# Finite sticking and the square-root law for pore doping

Diborane that adsorbs irreversibly in a deep cylindrical silicon hole saturates the wall down to a depth

$$L = d\sqrt{\frac{v\,n_0\,t}{6N_s}}$$

if adsorption is infinitely fast. Here $d$ is the hole diameter, $v$ the mean molecular speed, $n_0$ the gas density at the mouth, $t$ the exposure time and $N_s$ the number of molecules per wall area at saturation. This page replaces infinitely fast adsorption by a finite sticking probability.

## Where the assumption enters

The premises kept throughout are:

- The gas moves by Knudsen diffusion with diffuse wall reflection, so $D = dv/3$.
- The density just inside the mouth stays at $n_0$.
- The hole is semi-infinite, its wall is initially bare, and $d$ stays constant.
- Gas stored in the hole volume is neglected against molecules on the wall.

With infinitely fast adsorption, the gas density drops linearly from $n_0$ at the mouth to zero at a sharp front at depth $L$. The arriving molecules extend the saturated wall:

$$\frac{\pi d^2}{4}\,\frac{D n_0}{L} = \pi d\,N_s\frac{dL}{dt}.$$

Integration from $L=0$ gives the square-root law. The assumption enters as the condition $n=0$ at the front: no molecule passes bare wall without being adsorbed.

## Dropping it

Let a molecule hitting a bare site stick with probability $s$, and let the adsorption rate be proportional to the bare fraction $1-\theta$. The wall is hit at the rate $nv/4$ per area, and the hole has wall area $4/d$ per volume. With $x$ the depth from the mouth,

$$N_s\frac{\partial\theta}{\partial t} = \frac{sv}{4}(1-\theta)\,n, \qquad D\frac{\partial^2 n}{\partial x^2} = \frac{4N_s}{d}\frac{\partial\theta}{\partial t}.$$

Define the scaled exposure $u(x,t) = \dfrac{sv}{4N_s}\displaystyle\int_0^t n\,dt'$. The first equation gives $\theta = 1-e^{-u}$. Integrating the second over time gives

$$\frac{\partial^2 u}{\partial x^2} = \frac{1-e^{-u}}{\ell^2}, \qquad \ell = \frac{d}{\sqrt{3s}}.$$

The length $\ell$ sets the width of the front. The diffusion equation can resolve the front if $\ell \gg d$, which requires $s \ll 1$.

Multiply by $\partial u/\partial x$ and integrate from $x=\infty$, where $u$ and its slope vanish:

$$\frac{\partial u}{\partial x} = -\frac{1}{\ell}\sqrt{2\,(u-1+e^{-u})}.$$

At the mouth $u = \tau = s v n_0 t/(4N_s)$, and therefore $L = \ell\sqrt{2\tau}$.

### Depth at a chosen coverage

Let $x_*$ be the depth at which the coverage is $\theta_*$. Substituting $q=\sqrt{2u}$ and integrating from $x_*$ to the mouth gives

$$x_* = \ell\int_{q_*}^{L/\ell}\frac{dq}{\sqrt{1-f(q)}}, \qquad f(q) = \frac{2\,(1-e^{-q^2/2})}{q^2}, \qquad q_* = \sqrt{-2\ln(1-\theta_*)}.$$

For large $q$, the integrand is $1 + 1/q^2 + \dots$. Separating the 1 and extending the remaining integral to infinity gives, for $L\gg\ell$,

$$\boxed{x_* = L - G\,\ell - \frac{\ell^2}{L} + \dots}, \qquad G(\theta_*) = q_* - \int_{q_*}^{\infty}\left[\frac{1}{\sqrt{1-f(q)}}-1\right]dq.$$

The first correction is $-G\ell$. It does not depend on time, so its share of $L$ falls as $t^{-1/2}$.

### Total dose

The adsorbed amount per hole is $\pi d N_s\Lambda$, where

$$\Lambda = \int_0^\infty\theta\,dx = \ell\sqrt{2\,(\tau-1+e^{-\tau})} = L - \frac{\ell^2}{L} + \dots$$

The dose has no correction linear in $\ell$. Finite sticking mainly redistributes molecules along the wall: coverage missing behind the sharp-front position is found ahead of it.

## Size in the capacitor hole

Take a model hole with $d = 100$ nm, exposed for 1 s to diborane (mass 27.67 amu) at 1 Pa and 600 K. The assumed wall parameters are $N_s = 3 \times 10^{14}$ cm$^{-2}$ and $s = 0.01$. The ideal-gas law gives $n_0 = p/(k_BT)$, with $p$ the pressure and $T$ the temperature, and $v=\sqrt{8k_BT/(\pi m)}$ is 678 m/s for molecular mass $m$.

The sharp-front depth is $L = 6.74$ µm. The front length is $\ell = 0.577$ µm, or 5.77 diameters, and $\ell/L = 0.0856$.

| Coverage $\theta_*$ | $G$ | $L-G\ell$ (µm) | Full integral $x_*$ (µm) |
|---|---|---|---|
| 0.5 | 0.161 | 6.65 | 6.60 |
| 0.95 | 2.00 | 5.59 | 5.54 |
| 0.99 | 2.69 | 5.19 | 5.14 |

If "saturated" means a coverage of at least 0.95, the first correction shortens the saturated length by 17.1 % of $L$. The dose falls by 0.74 %.

To bring coverage 0.95 to the original depth $L$, the sharp-front depth must grow to $L+G\ell$ at this order. Since $L\propto\sqrt{t}$, the exposure time must be multiplied by $(1+G\ell/L)^2 = 1.37$. These values belong to the model with the assumed $N_s$ and $s$; at fixed $L$, the first correction scales as $s^{-1/2}$.

The depth $x_*$ from the full integral is plotted against the coverage $\theta_*$ for three sticking probabilities, with $d = 100$ nm, $t = 1$ s, $p = 1$ Pa, $T = 600$ K and $N_s = 3 \times 10^{14}$ cm$^{-2}$ held fixed. High coverages end short of the sharp-front depth $L$, while low coverages reach beyond it. Both departures grow as $s$ decreases.

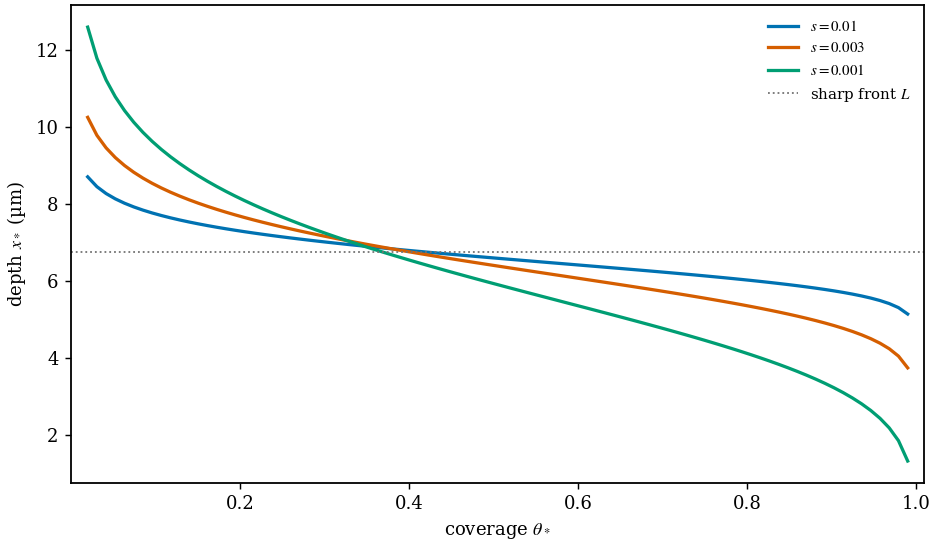

